Appendix: Response of the oxidation rate at a rounded silicon carbide trench shoulder

Premises and conventions

Silicon carbide oxidises by SiC + 3/2 O₂ → SiO₂ + CO. The rate R counts the SiC formula units consumed per unit interface area and time. The SiC/oxide interface is a cylindrical sector of radius a, the outer oxide surface has radius b, and x = |b − a| is the oxide thickness. On a convex shoulder b = a + x; in a concave corner b = a − x, with x < a.

Transport is radial, stationary and purely diffusive, with constant diffusivities D_O for O₂ and D_CO for CO. No molecules are created or lost inside the oxide. Gas exchange is fast, so the dissolved concentrations at the outer surface keep their gas-equilibrium values C_O* and C_CO*. Stress effects are absent, and the rate constants kf and kr do not depend on curvature. At the interface, R = kf C_O − kr C_CO.

The rate law

Let s be the distance from the interface into the oxide, and let σ = +1 for a convex and σ = −1 for a concave interface. The area crossed by the flux is proportional to a + σs. Conservation of molecules therefore gives

D_O dC_O/ds = (3/2) R a/(a + σs),
D_CO dC_CO/ds = −R a/(a + σs).

Integration from s = 0 to s = x brings in the effective diffusion length

ℓ = ∫₀ˣ a ds/(a + σs) = a |ln(b/a)|.

The interface concentrations are C_O = C_O* − 3Rℓ/(2D_O) and C_CO = C_CO* + Rℓ/D_CO. Inserting them into the interface law and solving for R yields

R = (kf C_O* − kr C_CO*)/(1 + Sℓ), with S = 3kf/(2D_O) + kr/D_CO.

Question

A convex trench shoulder has interface radius a = 100 nm and carries an oxide of thickness x = 50 nm. The model uses these assumed parameters:

D_O = 2 × 10⁴ nm²/s, D_CO = 10⁴ nm²/s
kf = 400 nm/s, kr = 100 nm/s
C_O* = 5 × 10¹⁶ cm⁻³, C_CO* = 2 × 10¹⁶ cm⁻³

How does the instantaneous rate R respond to each of the following changes, made one at a time with all other listed quantities held fixed?

A. The interface radius is halved.
B. The convex shoulder is replaced by a concave corner of the same a and x.
C. D_O is doubled.
D. D_CO is halved.
E. C_O* is doubled.

Prediction by reasoning

Changes A to D leave the numerator of R untouched and multiply Sℓ by some factor q. The rate is then multiplied by (1 + Sℓ)/(1 + qSℓ), which lies between 1 and 1/q. The numerator is positive for the parameters above, so a factor above 1 means faster oxidation.

A. The integrand of ℓ changes from a/(a + s) to a/(a + 2s). The new integrand is smaller than the old one but larger than half of it, so 1/2 < q < 1. The flux spreads over a more strongly widening area, and the rate rises by a factor below 2.

B. The integrand becomes a/(a − s). Its ratio to the old one is (a + s)/(a − s), which grows from 1 at the interface to 3 at s = x = a/2. Hence 1 < q < 3: the rate falls, but stays above one third of its former value.

C. The O₂ term of S is halved and the CO term stays, so 1/2 < q < 1. The rate rises by a factor below 2.

D. The CO term of S is doubled and the O₂ term stays, so 1 < q < 2. The rate falls, but stays above half its former value.

E. The denominator is unchanged. The numerator N = kf C_O* − kr C_CO* becomes 2N + kr C_CO*, because the reverse term does not double. The rate more than doubles.

Prediction by calculation

In the initial state ℓ = a ln(1 + x/a) = 40.5 nm and Sℓ = 1.62, which gives R = 6.87 × 10¹¹ cm⁻² s⁻¹.

A. ℓ = (a/2) ln(1 + 2x/a) = 34.7 nm. The rate is multiplied by 1.10, a rise of 9.9 %.

B. ℓ = −a ln(1 − x/a) = 69.3 nm. The rate is multiplied by 0.695, a fall of 30.5 %.

C. Sℓ = 1.01. The rate is multiplied by 1.30, a rise of 30.2 %.

D. Sℓ = 2.03. The rate is multiplied by 0.866, a fall of 13.4 %.

E. The factor is 2 + kr C_CO*/N = 2.11, a rise of 111.1 %.

All five values have the predicted sign and lie within the predicted bounds. In this model, reversing the curvature lowers the rate more than halving D_CO does, and doubling C_O* raises it more than doubling D_O does.

Oxide thickness x is varied in the plot of R for convex interfaces with a = 100 nm and 50 nm, a concave one with a = 100 nm and a flat one, with the diffusivities, rate constants and outer concentrations fixed at the listed values. All four curves start from the same rate and separate as the oxide thickens, the convex ones lying above the flat one and the concave one below it.

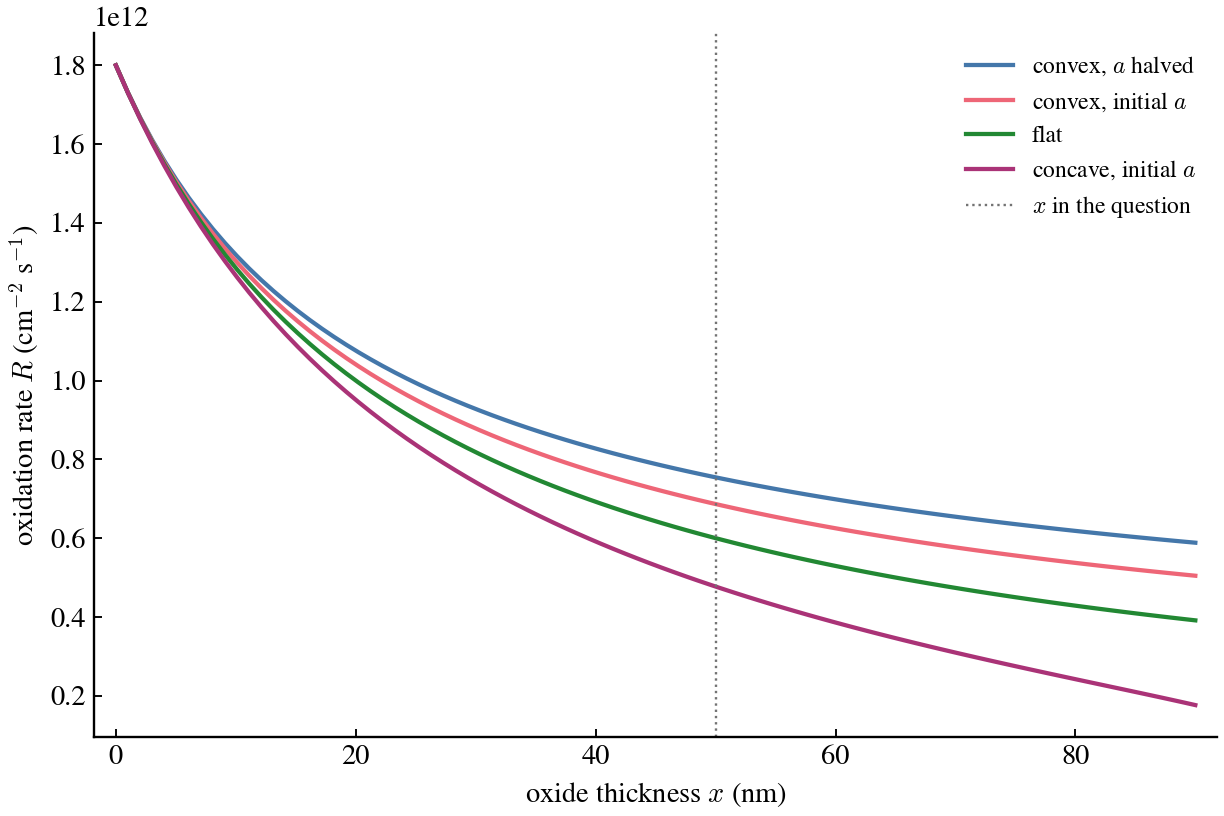

